# An electron leaves its hole

In a model of an MoS₂ monolayer encapsulated in boron nitride, an electron sits close to its hole, left of the barrier. An in-plane field lets it tunnel along the dashed line and emerge at a black dot. The curves include the zero-point energy of motion across the field.

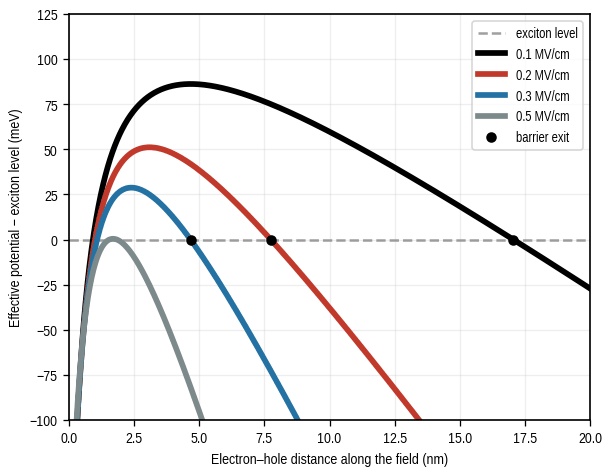

Treat each barrier as an inverted parabola of height $h$ above the dashed line and width $w$ along it. The escape rate then varies as $e^{-S}$, with

$$S=\frac{\pi}{2}\,w\sqrt{\frac{h}{152\ \mathrm{meV\,nm^2}}}$$

for reduced mass $0.25\,m_e$. Assume equal prefactors. **By roughly what factor does tunnelling speed up from 0.1 to 0.2 MV/cm?**

- **A.** 3
- **B.** 600
- **C.** $3\times10^5$
- **D.** $2\times10^8$

## Answer: C

The black barrier gives $S\approx18.9$, the red one $S\approx6.2$. The rates differ by $e^{12.7}\approx3\times10^5$. A full resonance calculation gives $2.6\times10^5$.

- **A** divides the two exponents; the rates depend on their difference.
- **B** is $e^{12.7/2}$, the gain in the electron's amplitude. The rate follows its square.
- **D** is $e^{18.9}$, as if the red barrier had vanished. The electron must still tunnel through it.